\section*{Effective subthreshold threshold of a mismatched sheet stack}

\subsection*{Problem}

A transistor consists of $N$ channels in parallel under one gate. The channels are called sheets below; the fins of a multi-fin device are treated in the same way. Their threshold voltages differ at random.

\begin{enumerate}
\item[(a)] Express the effective subthreshold threshold $V_{\mathrm{eff}}$ of the stack through the thresholds of its sheets.
\item[(b)] Find the mean and the variance of $V_{\mathrm{eff}}$ for large $N$, and establish the order of the remainder.
\item[(c)] Compare $V_{\mathrm{eff}}$ with the arithmetic average of the sheet thresholds, and find the mean and the spread of the subthreshold current.
\item[(d)] Write the mean and the variance at finite $N$ as integrals.
\item[(e)] Evaluate the results for a ten-fin device at 400 K whose fin thresholds have a standard deviation of 25 mV.
\end{enumerate}

\subsection*{Premises and conventions}

\textbf{P1.} The device is n-type. All sheets have the same gate voltage $V_G$, the same source and drain voltages and the same temperature $T$, and their drain currents add.

\textbf{P2.} For every value of its threshold $V_i$, sheet $i$ carries the subthreshold current
\begin{equation}
I_i = I_* \exp\!\left(\frac{V_G-V_i}{v}\right), \qquad v=\frac{nkT}{q}.
\label{eq:law}
\end{equation}
Here $k$ is the Boltzmann constant, $q$ the elementary charge and $n$ the subthreshold slope factor. The threshold $V_i$ is the gate voltage at which the sheet carries the criterion current $I_*$, chosen within the subthreshold range. Both $n$ and $I_*$ are the same for all sheets and are not random, so geometric variability enters through the $V_i$.

\textbf{P3.} The $V_i$ are independent Gaussian variables with mean $V_0$ and variance $s^2>0$.

\textbf{P4.} The stack threshold $V_{\mathrm{eff}}$ is the gate voltage at which the total current equals $NI_*$. With this convention a stack of identical sheets has the threshold of one sheet.

The symbols $\mathrm{E}$ and $\mathrm{Var}$ denote mean and variance over an ensemble of devices. A term $O(N^{-m})$ is bounded in magnitude by $CN^{-m}$, where $C$ may depend on $s$ and $v$ but not on $N$. The limit of large $N$ is thus taken at fixed $s$ and $v$.

\subsection*{Solution (a): the stack threshold}

\textbf{Step 1. Sum the currents.} By P1 and P2 the total current is
\begin{equation}
I = I_*\,e^{V_G/v}\sum_{i=1}^{N}e^{-V_i/v}
  = NI_*\exp\!\left(\frac{V_G-V_{\mathrm{eff}}}{v}\right),
\label{eq:total}
\end{equation}
where
\begin{equation}
V_{\mathrm{eff}} = -v\ln\!\left[\frac1N\sum_{i=1}^{N}e^{-V_i/v}\right].
\label{eq:veff}
\end{equation}
At $V_G=V_{\mathrm{eff}}$ the current is $NI_*$, so Eq.~\eqref{eq:veff} is the threshold defined in P4. The stack has the same subthreshold swing, $v\ln 10$ per decade, as each sheet. If the criterion were a total current $I_*$ in place of $NI_*$, Eq.~\eqref{eq:total} would give a threshold lower by the constant $v\ln N$, with the same variance.

\textbf{Step 2. Separate the random part.} Introduce the independent standard normal variables $Z_i=(V_0-V_i)/s$ and the quantities
\begin{equation}
a=\frac{s^2}{v^2}, \qquad
Y_i=\exp\!\left(\sqrt a\,Z_i-\frac a2\right), \qquad
\bar Y=\frac1N\sum_{i=1}^{N}Y_i .
\label{eq:Y}
\end{equation}
Then $e^{-V_i/v}=e^{-V_0/v}\,e^{a/2}\,Y_i$. The first two factors are common to all sheets and come out of the sum in Eq.~\eqref{eq:veff}. Since $va/2=s^2/(2v)$,
\begin{equation}
V_{\mathrm{eff}} = V_\infty - vL, \qquad
V_\infty=V_0-\frac{s^2}{2v}, \qquad L=\ln\bar Y .
\label{eq:split}
\end{equation}
This identity holds for every $N$. It reduces the problem to finding the mean and the variance of $L$.

\subsection*{Solution (b): mean and variance for large $N$}

\textbf{Step 3. Moments for one sheet.} For real $t$, completing the square as $tz-z^2/2=t^2/2-(z-t)^2/2$ gives
\begin{equation}
\mathrm{E}\,e^{tZ_i}=\frac{1}{\sqrt{2\pi}}\int_{-\infty}^{\infty}e^{tz-z^2/2}\,dz=e^{t^2/2}.
\label{eq:gauss}
\end{equation}
Setting $t=p\sqrt a$ and multiplying by $e^{-pa/2}$ yields
\begin{equation}
\mathrm{E}\,Y_i^{\,p}=\exp\!\left[\frac{p(p-1)a}{2}\right]
\label{eq:moments}
\end{equation}
for every real $p$, positive or negative. In particular $\mathrm{E}\,Y_i=1$, $\mathrm{E}\,Y_i^2=e^{a}$ and $\mathrm{E}\,Y_i^3=e^{3a}$. The deviation $U_i=Y_i-1$ therefore has mean zero and variance
\begin{equation}
c=\mathrm{E}\,U_i^2=e^{a}-1=\exp\!\left(\frac{s^2}{v^2}\right)-1 .
\label{eq:c}
\end{equation}
Its third moment follows from the binomial expansion, with $e^a=1+c$:
\begin{equation}
\mu_3=\mathrm{E}\,U_i^3=(1+c)^3-3(1+c)+2=c^2(3+c).
\label{eq:mu3}
\end{equation}
By Eq.~\eqref{eq:moments}, $\mu_4=\mathrm{E}\,U_i^4$ and all higher moments are finite.

\textbf{Step 4. Moments of the average.} Put $\delta=\bar Y-1=N^{-1}\sum_iU_i$. For a positive integer $m$,
\begin{equation}
\mathrm{E}\,\delta^m=\frac{1}{N^m}\sum_{i_1,\dots,i_m}\mathrm{E}\,[U_{i_1}\cdots U_{i_m}].
\label{eq:multi}
\end{equation}
By independence, a term vanishes if some index occurs in it just once, because it then contains the factor $\mathrm{E}\,U_i=0$. For $m=2$ and $m=3$ there remain the $N$ terms with all indices equal. For $m=4$ there remain the $N$ terms with all indices equal and the terms with two distinct pairs. Four positions can be paired in three ways, and the two pairs can be given different indices in $N(N-1)$ ways. Hence
\begin{equation}
\mathrm{E}\,\delta=0,\qquad
\mathrm{E}\,\delta^2=\frac cN,\qquad
\mathrm{E}\,\delta^3=\frac{\mu_3}{N^2},\qquad
\mathrm{E}\,\delta^4=\frac{3c^2}{N^2}+\frac{\mu_4-3c^2}{N^3}.
\label{eq:delta}
\end{equation}

For general $m$, a nonvanishing term has at most $\lfloor m/2\rfloor$ distinct indices. The number of such terms is at most a constant times $N^{\lfloor m/2\rfloor}$, and by H\"older's inequality each is bounded in magnitude by $\mathrm{E}\,|U_i|^m$. Therefore
\begin{equation}
\mathrm{E}\,\delta^m=O\!\left(N^{-\lceil m/2\rceil}\right).
\label{eq:order}
\end{equation}
The third and fourth moments both contribute at order $N^{-2}$, and every moment with $m\ge5$ is $O(N^{-3})$.

\textbf{Step 5. Expand the logarithm with a remainder.} The power series of $\ln(1+\delta)$ diverges for $\delta>1$, an event of positive probability because the $Y_i$ are unbounded. We therefore use a finite expansion. Integrating the identity
\begin{equation}
\frac{1}{1+t}=1-t+t^2-t^3+t^4-\frac{t^5}{1+t}
\end{equation}
from $0$ to $\delta$ gives, for every $\delta>-1$,
\begin{equation}
L=P+R,\qquad
P=\delta-\frac{\delta^2}{2}+\frac{\delta^3}{3}-\frac{\delta^4}{4}+\frac{\delta^5}{5},\qquad
R=-\int_0^{\delta}\frac{t^5}{1+t}\,dt .
\label{eq:PR}
\end{equation}
The condition $\delta>-1$ is met because $\bar Y>0$. On the path of integration $1+t$ lies between $1$ and $\bar Y$, so that
\begin{equation}
|R|\le\frac{M\delta^6}{6},\qquad M=\max\!\left(1,\frac{1}{\bar Y}\right).
\label{eq:Rbound}
\end{equation}

The factor $M$ is large when $\bar Y$ is near zero, and its moments must be bounded independently of $N$. The function $x^{-4}$ is convex for $x>0$, so Jensen's inequality gives $\bar Y^{-4}\le N^{-1}\sum_iY_i^{-4}$. Equation~\eqref{eq:moments} with $p=-4$ then yields
\begin{equation}
\mathrm{E}\,M^4\le1+\mathrm{E}\,\bar Y^{-4}\le1+e^{10a}.
\label{eq:Mbound}
\end{equation}
The Cauchy--Schwarz inequality and Eq.~\eqref{eq:order} with $m=24$ now give
\begin{equation}
\mathrm{E}\,R^2\le\frac{1}{36}\left(\mathrm{E}\,M^4\right)^{1/2}\left(\mathrm{E}\,\delta^{24}\right)^{1/2}=O(N^{-6}).
\label{eq:R2}
\end{equation}
It follows that $|\mathrm{E}\,R|\le(\mathrm{E}\,R^2)^{1/2}=O(N^{-3})$.

\textbf{Step 6. Mean of $L$.} Average Eq.~\eqref{eq:PR} and insert Eq.~\eqref{eq:delta}. The term in $\delta^5$, the second part of $\mathrm{E}\,\delta^4$ and the remainder are all $O(N^{-3})$, which leaves
\begin{equation}
\mathrm{E}\,L=-\frac{c}{2N}+\frac{1}{N^2}\left(\frac{\mu_3}{3}-\frac{3c^2}{4}\right)+O(N^{-3}).
\end{equation}
By Eq.~\eqref{eq:mu3} the bracket equals $c^2+c^3/3-3c^2/4=c^2/4+c^3/3$. Thus
\begin{equation}
\mathrm{E}\,L=-\frac{c}{2N}+\frac{c^2(3+4c)}{12N^2}+O(N^{-3}).
\label{eq:EL}
\end{equation}

\textbf{Step 7. Variance of $L$.} Write $L^2=P^2+2PR+R^2$. Squaring the polynomial gives
\begin{equation}
P^2=\delta^2-\delta^3+\left(\frac14+\frac23\right)\delta^4+\text{terms of degree 5 to 10}.
\label{eq:P2}
\end{equation}
By Eq.~\eqref{eq:order} the terms of degree 5 to 10 have mean $O(N^{-3})$, and $\mathrm{E}\,P^2=O(N^{-1})$. The mixed term obeys $|\mathrm{E}\,[PR]|\le(\mathrm{E}\,P^2\;\mathrm{E}\,R^2)^{1/2}=O(N^{-7/2})$, and $\mathrm{E}\,R^2$ is bounded by Eq.~\eqref{eq:R2}. Hence
\begin{equation}
\mathrm{E}\,L^2=\frac cN-\frac{c^2(3+c)}{N^2}+\frac{11}{12}\,\frac{3c^2}{N^2}+O(N^{-3})
=\frac cN-\frac{c^2/4+c^3}{N^2}+O(N^{-3}).
\end{equation}
From Eq.~\eqref{eq:EL}, $(\mathrm{E}\,L)^2=c^2/(4N^2)+O(N^{-3})$. Subtraction gives
\begin{equation}
\mathrm{Var}\,L=\frac cN-\frac{c^2(1+2c)}{2N^2}+O(N^{-3}).
\label{eq:VL}
\end{equation}

\textbf{Step 8. Return to voltages.} Equation~\eqref{eq:split} gives $\mathrm{E}\,V_{\mathrm{eff}}=V_\infty-v\,\mathrm{E}\,L$ and $\mathrm{Var}\,V_{\mathrm{eff}}=v^2\,\mathrm{Var}\,L$. Under P1 to P4, with $v=nkT/q$, the required results are
\begin{equation}
\boxed{\;\mathrm{E}\,V_{\mathrm{eff}}=V_0-\frac{s^2}{2v}+\frac{v}{2N}\left[\exp\!\left(\frac{s^2}{v^2}\right)-1\right]+O(N^{-2})\;}
\label{eq:mean}
\end{equation}
and
\begin{equation}
\boxed{\;\mathrm{Var}\,V_{\mathrm{eff}}=\frac{v^2}{N}\left[\exp\!\left(\frac{s^2}{v^2}\right)-1\right]+O(N^{-2}).\;}
\label{eq:var}
\end{equation}

Keeping the next terms of Eqs.~\eqref{eq:EL} and \eqref{eq:VL} gives
\begin{equation}
\mathrm{E}\,V_{\mathrm{eff}}=V_\infty+\frac{vc}{2N}\,(1-\epsilon_1)+O(N^{-3}),\qquad
\epsilon_1=\frac{c(3+4c)}{6N},
\label{eq:mean2}
\end{equation}
\begin{equation}
\mathrm{Var}\,V_{\mathrm{eff}}=\frac{v^2c}{N}\,(1-\epsilon_2)+O(N^{-3}),\qquad
\epsilon_2=\frac{c(1+2c)}{2N}.
\label{eq:var2}
\end{equation}
Since $\epsilon_2-\epsilon_1=c^2/(3N)>0$, both terms of order $N^{-2}$ are small compared with the corresponding terms of order $N^{-1}$ when $N\gg c(1+2c)/2$.

\subsection*{Solution (c): comparison with the average threshold}

\textbf{Step 9. Bounds for every $N$.} The arithmetic average $\bar V=N^{-1}\sum_iV_i$ has mean $V_0$ and variance $s^2/N$. With the deviations $d_i=V_i-\bar V$, Eq.~\eqref{eq:veff} becomes
\begin{equation}
V_{\mathrm{eff}}=\bar V+D,\qquad
D=-v\ln\!\left[\frac1N\sum_{i=1}^{N}e^{-d_i/v}\right].
\label{eq:D}
\end{equation}
The $d_i$ sum to zero and $e^{-x}\ge1-x$, so the bracket is at least $1$ and $D\le0$. In each device, then, $V_{\mathrm{eff}}\le\bar V$: the current gained in the sheets of low threshold is at least as large as that lost in the sheets of high threshold. In the other direction, Jensen's inequality for the concave logarithm gives $\mathrm{E}\,L\le\ln\mathrm{E}\,\bar Y=0$. Together these give
\begin{equation}
V_0-\frac{s^2}{2v}\le\mathrm{E}\,V_{\mathrm{eff}}\le V_0 .
\label{eq:meanbounds}
\end{equation}
The upper bound is attained at $N=1$, where $V_{\mathrm{eff}}=V_1$. By Eq.~\eqref{eq:mean} the lower bound is approached as $N\to\infty$. Adding sheets therefore drives the variance to zero, while the mean tends to a value $s^2/(2v)$ below $V_0$.

The covariance of $\bar V$ with each $d_i$ is $s^2/N-s^2/N=0$. These variables are jointly Gaussian, so $\bar V$ is independent of the set of the $d_i$, and hence of $D$. Consequently
\begin{equation}
\mathrm{Var}\,V_{\mathrm{eff}}=\frac{s^2}{N}+\mathrm{Var}\,D\ge\frac{s^2}{N}.
\label{eq:varbound}
\end{equation}
By Eq.~\eqref{eq:var}, the ratio of $\mathrm{Var}\,V_{\mathrm{eff}}$ to $s^2/N$ tends for large $N$ to $(e^a-1)/a$, which exceeds $1$ for $a>0$.

\textbf{Step 10. Check at weak mismatch.} To second order in the deviations, Eq.~\eqref{eq:D} gives $D=-\sum_id_i^2/(2Nv)$. Each $d_i$ has mean zero and variance $s^2(1-1/N)$, so to order $s^2$
\begin{equation}
\mathrm{E}\,V_{\mathrm{eff}}=V_0-\frac{s^2}{2v}\left(1-\frac1N\right),\qquad
\mathrm{Var}\,V_{\mathrm{eff}}=\frac{s^2}{N}.
\end{equation}
Equations~\eqref{eq:mean} and \eqref{eq:var} reduce to the same expressions when $e^a-1$ is replaced by its first term $a$.

\textbf{Step 11. The subthreshold current.} Let $I_0=NI_*\exp[(V_G-V_0)/v]$ be the current of a stack whose sheets all have the threshold $V_0$. Equations~\eqref{eq:total} and \eqref{eq:split} give $I=I_0\,e^{a/2}\,\bar Y$. Since $\mathrm{E}\,\bar Y=1$ and $\mathrm{Var}\,\bar Y=c/N$, for every $N$
\begin{equation}
\frac{\mathrm{E}\,I}{I_0}=\exp\!\left(\frac{s^2}{2v^2}\right),\qquad
\frac{\sqrt{\mathrm{Var}\,I}}{\mathrm{E}\,I}=\sqrt{\frac cN}.
\label{eq:current}
\end{equation}
The first relation can be written $\mathrm{E}\,I=NI_*\exp[(V_G-V_\infty)/v]$. Thus $V_\infty$ is the threshold of the mean current, and the term in $1/N$ of Eq.~\eqref{eq:mean} is the leading difference between the mean threshold and the threshold of the mean current.

\subsection*{Solution (d): integrals at finite $N$}

\textbf{Step 12. Represent the logarithm by an integral.} For $x>0$ and $\zeta>0$, Euler's integral for the gamma function gives
\begin{equation}
\int_0^\infty t^{\zeta-1}\left(e^{-t}-e^{-xt}\right)dt=\Gamma(\zeta)\left(1-x^{-\zeta}\right).
\label{eq:euler}
\end{equation}
The bracket in the integrand vanishes linearly at $t=0$, so the integral is analytic for $\mathrm{Re}\,\zeta>-1$ and can be expanded about $\zeta=0$. With $\Gamma(\zeta)=1/\zeta-\gamma+O(\zeta)$, where $\gamma$ is Euler's constant, the right side is $\ln x-\zeta\,[\gamma\ln x+\tfrac12\ln^2x]+O(\zeta^2)$. Comparing the coefficients of $\zeta^0$ and $\zeta^1$ gives
\begin{equation}
\ln x=\int_0^\infty\left(e^{-t}-e^{-xt}\right)\frac{dt}{t},\qquad
\ln^2x=-2\int_0^\infty(\gamma+\ln t)\left(e^{-t}-e^{-xt}\right)\frac{dt}{t}.
\label{eq:logs}
\end{equation}

\textbf{Step 13. Average over the ensemble.} Put $x=\bar Y$. By the mean value theorem, $|e^{-t}-e^{-\bar Yt}|\le t\,|\delta|\,e^{-t/M}$. Using $|\ln t|\le t$ for $t\ge1$, the integrals of the absolute values in Eq.~\eqref{eq:logs} are at most a constant times $|\delta|M^2$. This bound has a finite mean by Eq.~\eqref{eq:Mbound} and the Cauchy--Schwarz inequality, so Fubini's theorem allows the average to be taken under the integrals. Independence of the sheets gives $\mathrm{E}\,e^{-t\bar Y}=[\varphi(t/N)]^N$, where
\begin{equation}
\varphi(u)=\mathrm{E}\,e^{-uY_i}=\frac{1}{\sqrt{2\pi}}\int_{-\infty}^{\infty}\exp\!\left(-\frac{z^2}{2}-u\,e^{\sqrt a\,z-a/2}\right)dz .
\label{eq:phi}
\end{equation}
Therefore, for every $N$,
\begin{equation}
\mathrm{E}\,L=\int_0^\infty\left(e^{-t}-[\varphi(t/N)]^N\right)\frac{dt}{t},
\label{eq:int1}
\end{equation}
\begin{equation}
\mathrm{E}\,L^2=-2\int_0^\infty(\gamma+\ln t)\left(e^{-t}-[\varphi(t/N)]^N\right)\frac{dt}{t}.
\label{eq:int2}
\end{equation}
The mean threshold is $V_\infty-v\,\mathrm{E}\,L$, and its variance is $v^2[\mathrm{E}\,L^2-(\mathrm{E}\,L)^2]$.

\subsection*{Solution (e): the ten-fin device}

The given data are $N=10$, $T=400$ K and $s=25$ mV. For the slope factor we take the assumed model value $n=1.2$, so the numbers below are those of the model. Mean thresholds are stated relative to $V_0$.

The voltage scale is $v=41.36$ mV, which corresponds to a swing of 95.2 mV per decade. Then $a=0.3653$ and $c=0.4409$. The two corrections in Eq.~\eqref{eq:mean} are
\begin{equation}
\frac{s^2}{2v}=7.555\ \text{mV},\qquad
\frac{vc}{2N}=0.912\ \text{mV}.
\end{equation}
To order $1/N$, Eqs.~\eqref{eq:mean} and \eqref{eq:var} give
\begin{equation}
\mathrm{E}\,V_{\mathrm{eff}}-V_0=-6.64\ \text{mV},\qquad
\sqrt{\mathrm{Var}\,V_{\mathrm{eff}}}=8.69\ \text{mV}.
\end{equation}
The relative corrections of the next order are $\epsilon_1=0.0350$ and $\epsilon_2=0.0415$. The table compares the arithmetic average, the two orders of the expansion, and a numerical quadrature of Eqs.~\eqref{eq:phi} to \eqref{eq:int2}.

\begin{center}
\begin{tabular}{lcc}
\hline
 & Mean minus $V_0$ (mV) & Standard deviation (mV) \\
\hline
Arithmetic average $\bar V$ & $0$ & $7.906$ \\
Order $1/N$, Eqs.~\eqref{eq:mean} and \eqref{eq:var} & $-6.643$ & $8.686$ \\
Order $1/N^2$, Eqs.~\eqref{eq:mean2} and \eqref{eq:var2} & $-6.675$ & $8.504$ \\
Quadrature & $-6.671$ & $8.535$ \\
\hline
\end{tabular}
\end{center}

The mean to order $1/N$ lies 0.028 mV above the quadrature value, and the standard deviation to that order is 1.8\% above its quadrature value. The terms of order $1/N^2$ reduce both differences. The quadrature values satisfy the bounds \eqref{eq:meanbounds} and \eqref{eq:varbound}.

The plot below shows $\mathrm{E}\,V_{\mathrm{eff}}-V_0$ against $N$ from Eqs.~\eqref{eq:mean} and \eqref{eq:mean2}, with quadrature values for one, two and ten sheets, at fixed $s=25$ mV, $T=400$ K and $n=1.2$. The mean threshold falls from $V_0$ for a single sheet toward $V_\infty$, which lies 7.56 mV lower, and most of this shift is reached by ten sheets. The two orders of the expansion miss the exact value at $N=1$ on opposite sides, but nearly coincide with each other and with the quadrature at $N=10$.

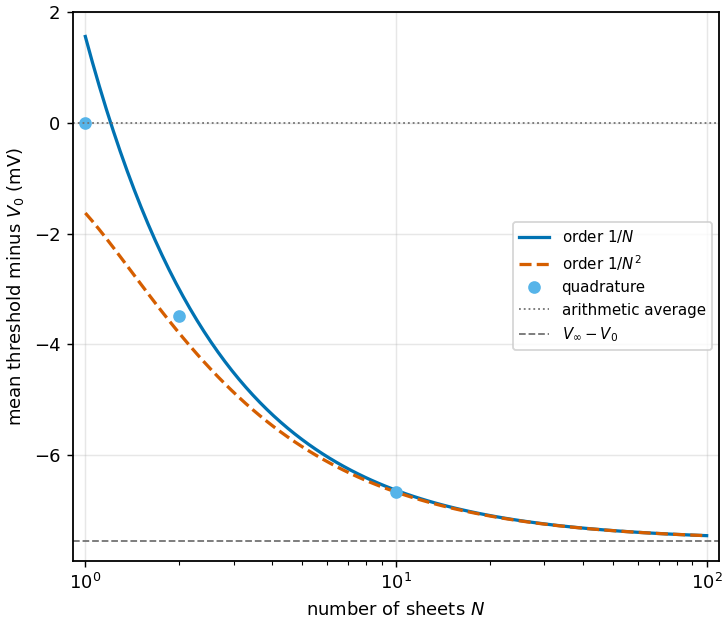

By Eq.~\eqref{eq:current}, the mean subthreshold current is 1.20 times that of a device with identical fins of threshold $V_0$, and its standard deviation is 21.0\% of its mean. By the quadrature, the effective threshold of the model ten-fin device lies on average 6.67 mV below the mean fin threshold, and its standard deviation of 8.53 mV exceeds $s/\sqrt N$ by 8.0\%.